# Forty-five-degree spreading resistance of a stripe cell

The drift layer of a planar power MOSFET receives its current through a narrow opening between two p-type bodies, the JFET opening. Below it the current spreads until it fills the cell. The forty-five-degree model replaces this flow by a conductor of known width at each depth, which turns the resistance into an elementary integral. For an opening of width $a$, a cell pitch $p>a$, a layer of thickness $t\ge (p-a)/2$ and a resistivity $\rho$, the specific resistance is

$$
R_{\rm sp}=\rho\left[\frac p2\ln\frac pa+t-\frac{p-a}{2}\right].
$$

The derivation follows, then a bound on the combined error of the spreading rule and the level equipotentials, and finally a numerical illustration.

## 1. Geometry, conventions and premises

The stripes run along $z$ with length $L$ and repeat along $x$ with pitch $p$. One full cell occupies $-p/2\le x\le p/2$, and its opening is centred at $x=0$. The depth $y$ is counted downward from the lower end of the JFET opening, at the level of the underside of the p-bodies. The layer ends at $y=t$. Thus $t$ is the thickness below the opening, and the resistance of the opening itself is not part of $R_{\rm sp}$.

The symbols $I$ and $V$ denote the current through one cell and the voltage across the layer, both counted positive for downward flow. In an n-channel device electrons move downward while conventional current runs upward. This reverses the signs of $I$ and $V$ together and leaves $V/I$ unchanged.

The premises are:

1. **Ohmic layer.** The resistivity $\rho$ is a scalar, the same at every point and independent of the field.
2. **Steady flow in identical cells.** No charge accumulates, end effects along $z$ are left out, and no current crosses the undersides of the p-bodies.
3. **Spreading rule.** Current fills a region centred on $x=0$. Each edge of this region moves outward at forty-five degrees to the vertical until it meets the cell boundary.
4. **Level equipotentials.** Within the conducting region the potential depends on $y$ alone. The voltage drop that drives the lateral flow is thereby left out.

The specific resistance is the resistance of one cell multiplied by its full area:

$$
R_{\rm sp}=\frac VI\,Lp .
$$

This product is the same for a whole array. With $N$ equal cells in parallel the resistance is divided by $N$, while the area is multiplied by $N$.

## 2. The conducting width at each depth

An edge inclined at forty-five degrees moves sideways by $y\tan(\pi/4)=y$ over a depth $y$. There are two edges, one on each side, so the width grows by $2y$:

$$
w(y)=a+2y .
$$

The spreading stops when this width equals the pitch. Setting $a+2y_s=p$ gives the spreading depth

$$
y_s=\frac{p-a}{2}.
$$

At this depth the current regions of neighbouring cells meet. The planes $x=\pm p/2$ are mirror planes of the periodic structure, so no net current crosses them, and the width available to each cell stays at $p$. Altogether,

$$
w(y)=
\begin{cases}
a+2y, & 0\le y\le y_s,\\
p, & y_s\le y\le t.
\end{cases}
$$

Both expressions give $p$ at $y=y_s$, so the width is continuous. The second interval exists, or shrinks to a point, when $t\ge y_s$. This is the origin of the condition on the thickness.

## 3. The resistance of a thin slice

Consider the slice between $y$ and $y+dy$. By premise 4 the vertical field $E_y$ has the same value across the slice. Ohm's law then gives a uniform vertical current density $J_y=E_y/\rho$. The slice has cross-section $L\,w(y)$, so the current through it is

$$
I=J_y\,L\,w(y)=\frac{E_y}{\rho}\,L\,w(y).
$$

Solving for the field and multiplying by the thickness of the slice gives its voltage drop:

$$
dV=E_y\,dy=\frac{\rho I}{L\,w(y)}\,dy .
$$

Charge conservation makes $I$ the same at every depth. The slices are therefore in series, and their voltage drops add:

$$
\frac VI=\frac{\rho}{L}\int_0^t\frac{dy}{w(y)} .
$$

Multiplication by the cell area $Lp$ removes the stripe length:

$$
R_{\rm sp}=\rho\,p\int_0^t\frac{dy}{w(y)} .
$$

The factor $p/w(y)$ in this integral is the ratio of the current density at depth $y$ to the current density in the filled cell.

## 4. Evaluating the integral

**Spreading zone.** Substitute $w=a+2y$, so that $dw=2\,dy$. The limits $y=0$ and $y=y_s$ become $w=a$ and $w=p$. Then

$$
p\int_0^{y_s}\frac{dy}{a+2y}
=\frac p2\int_a^p\frac{dw}{w}
=\frac p2\ln\frac pa .
$$

The factor $1/2$ comes from the two moving edges, which widen the conductor by two units of length for each unit of depth.

**Filled zone.** Here the width equals $p$, and the integral is the remaining thickness:

$$
p\int_{y_s}^{t}\frac{dy}{p}=t-y_s=t-\frac{p-a}{2}.
$$

Adding the two parts and multiplying by $\rho$ yields

$$
\boxed{R_{\rm sp}=\rho\left[\frac p2\ln\frac pa+t-\frac{p-a}{2}\right],\qquad t\ge\frac{p-a}{2}}
$$

The bracket is a length. It is the thickness of a uniformly filled layer that has the same specific resistance.

If instead $t<y_s$, the current reaches the bottom before it fills the cell. The integral then ends inside the spreading zone:

$$
R_{\rm sp}=\rho\,p\int_0^t\frac{dy}{a+2y}
=\rho\,\frac p2\ln\left(1+\frac{2t}{a}\right).
$$

At $t=y_s$ the argument of the logarithm is $p/a$, and the two formulas agree.

## 5. Checks and design consequences

**Half-cell check.** Cut the cell along its mirror plane $x=0$. A half cell has an opening $a/2$, a final width $p/2$ and one moving edge, so its width in the spreading zone is $a/2+y$. This is half of $w(y)$ at every depth, which doubles the resistance. The area is halved, and the product is unchanged. The formula therefore holds for either choice of cell, provided that $a$ and $p$ keep their meaning as full opening and full pitch.

**Fully open cell.** For $a\to p$ the logarithm and the spreading depth both vanish, and $R_{\rm sp}\to\rho t$, the resistance of a layer with uniform current.

**The penalty for a narrow opening.** Subtracting $\rho t$ leaves the extra resistance due to spreading. With $r=p/a$ it is

$$
R_{\rm sp}-\rho t=\frac{\rho p}{2}\left(\ln r-1+\frac1r\right)
=\frac{\rho p}{2}\int_1^r\left(\frac1u-\frac1{u^2}\right)du .
$$

The integrand is positive for $u>1$, so the extra resistance is positive whenever $p>a$. It does not depend on $t$ once the layer is thick enough to contain the spreading zone.

**Changing the opening or the pitch.** Differentiation at fixed $\rho$ and $t$ gives

$$
\frac{\partial R_{\rm sp}}{\partial a}=-\frac{\rho}{2}\left(\frac pa-1\right),
\qquad
\frac{\partial R_{\rm sp}}{\partial p}=\frac{\rho}{2}\ln\frac pa .
$$

For $p>a$ the first derivative is negative and the second is positive. Within the model, a wider opening at fixed pitch lowers the drift-layer contribution, and a larger pitch at fixed opening raises it.

## 6. Bounding the difference from the two-dimensional solution

Premise 3 prescribes the conducting region, and premise 4 leaves out the field that moves current sideways. The combined effect of the two premises can be bounded by comparison with a two-dimensional ohmic problem in the same layer. In that problem the opening and the bottom plane are equipotential electrodes, and the rest of the cell boundary is insulating. Let $R_0$ be its specific resistance. Premises 3 and 4 are not used for $R_0$.

### The minimum principle

Let $\mathbf J$ be the current density of the two-dimensional problem, with $\rho\mathbf J=-\nabla\phi$. Let $\mathbf J+\boldsymbol\delta$ be another conserved current density that carries the same total current and crosses no insulating boundary. Its dissipated power is

$$
\int\rho|\mathbf J+\boldsymbol\delta|^2\,d^3r
=\int\rho|\mathbf J|^2\,d^3r
-2\int\nabla\phi\cdot\boldsymbol\delta\,d^3r
+\int\rho|\boldsymbol\delta|^2\,d^3r .
$$

Since $\nabla\cdot\boldsymbol\delta=0$, the divergence theorem turns the middle integral into a surface integral of $\phi\,\boldsymbol\delta\cdot\mathbf n$. It vanishes on the insulating boundaries because $\boldsymbol\delta\cdot\mathbf n=0$ there. It vanishes on each electrode because $\phi$ is constant and $\boldsymbol\delta$ carries no net current. The last integral is not negative. Hence the power of any such trial flow is at least the power of the two-dimensional solution at the same current. This is Thomson's principle.

### Upper bound

Take as trial flow the forty-five-degree pattern with its lateral current included. In the spreading zone the vertical part is $J_y=I/(Lw)$, with $w=a+2y$. Conservation requires

$$
\frac{\partial J_x}{\partial x}=-\frac{\partial J_y}{\partial y}=\frac{2I}{Lw^2}.
$$

By mirror symmetry $J_x=0$ at $x=0$, so integration gives

$$
J_x=\frac{2Ix}{Lw^2}.
$$

At the edge $x=w/2$ this equals $J_y$. The flow there runs at forty-five degrees, along the edge, and no current leaves the region. At $y=y_s$ the vertical component is continuous, which is the condition for conservation across that plane. The pattern is therefore an admissible trial flow.

The power per unit depth is

$$
\rho L\int_{-w/2}^{w/2}(J_x^2+J_y^2)\,dx
=\frac{\rho I^2}{Lw^2}\int_{-w/2}^{w/2}\left(1+\frac{4x^2}{w^2}\right)dx
=\frac43\,\frac{\rho I^2}{Lw}.
$$

The vertical flow alone would give $\rho I^2/(Lw)$. Including the lateral flow thus multiplies the spreading term by $4/3$ and leaves the filled zone unchanged:

$$
R_0\le\rho\left[\frac{2p}{3}\ln\frac pa+t-\frac{p-a}{2}\right].
$$

### Lower bound

For the two-dimensional solution, drop the non-negative contribution of $J_x^2$ to the power. At each depth the vertical current density integrates to $I/L$ across the pitch. The Cauchy–Schwarz inequality then gives

$$
\int_{-p/2}^{p/2}J_y^2\,dx\ge\frac1p\left(\int_{-p/2}^{p/2}J_y\,dx\right)^2=\frac{I^2}{L^2p}.
$$

Multiplying by $\rho L$ and integrating over the thickness bounds the power from below by $\rho I^2t/(Lp)$. Division by $I^2$ and multiplication by $Lp$ yield

$$
R_0\ge\rho t .
$$

The spreading formula lies between the same two bounds: section 5 showed that it exceeds $\rho t$, and its logarithmic term is smaller than that of the upper bound. The distance between the bounds therefore limits the difference between $R_{\rm sp}$ and $R_0$.

## 7. Numerical illustration: a model drift layer below a JFET opening

The setting is a 1200 V 4H-SiC planar MOSFET. It is represented by a model n-type drift layer, and the voltage rating does not enter the calculation. The given dimensions are a pitch $p$ of 6 µm, an opening $a$ of 1.5 µm and a thickness $t$ of 10 µm below the opening.

The electron density is assumed to be uniform, with $n=$ 10¹⁶ cm⁻³, and the electron mobility is assumed to be $\mu_n=$ 900 cm²/(V s). Hole conduction is left out. With the elementary charge $q$, the resistivity is

$$
\rho=\frac{1}{q\,n\,\mu_n},
$$

which gives 0.694 Ω cm.

**Thickness condition.** The spreading depth $y_s=(p-a)/2$ is 2.25 µm. It is smaller than $t$, so the boxed formula applies.

**Equivalent thickness.** The parts of the bracket are:

| Part | Expression | Length in µm |
|---|---|---|
| Spreading zone | $(p/2)\ln(p/a)$ | 4.16 |
| Filled zone | $t-(p-a)/2$ | 7.75 |
| Sum | equivalent thickness | 11.9 |

**Specific resistance.** Multiplying the sum by $\rho$ gives $R_{\rm sp}=$ 0.826 mΩ cm². Uniform current through the same layer would give $\rho t=$ 0.694 mΩ cm². The narrow opening therefore raises the drift-layer contribution by 19.1 % in this model.

**Bounds.** For the same layer, the two-dimensional value $R_0$ lies between 0.694 and 0.922 mΩ cm². These results belong to the model layer with its assumed electron density and mobility.

The bounding of $R_0$ from section 6 is plotted here against the opening $a$, together with $R_{\rm sp}$, for a fixed pitch of 6 µm, thickness of 10 µm and resistivity of 0.694 Ω cm. The spreading formula runs between the two bounds, whose separation grows as the opening narrows. All three curves meet at $\rho t$ when the opening reaches the full pitch.

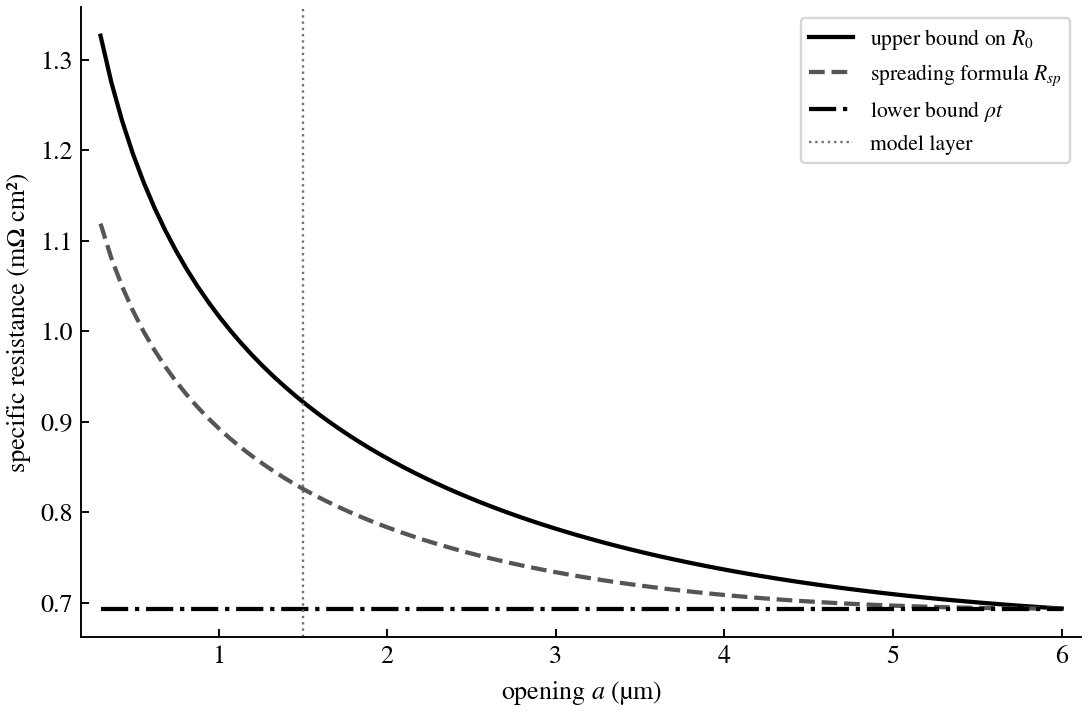

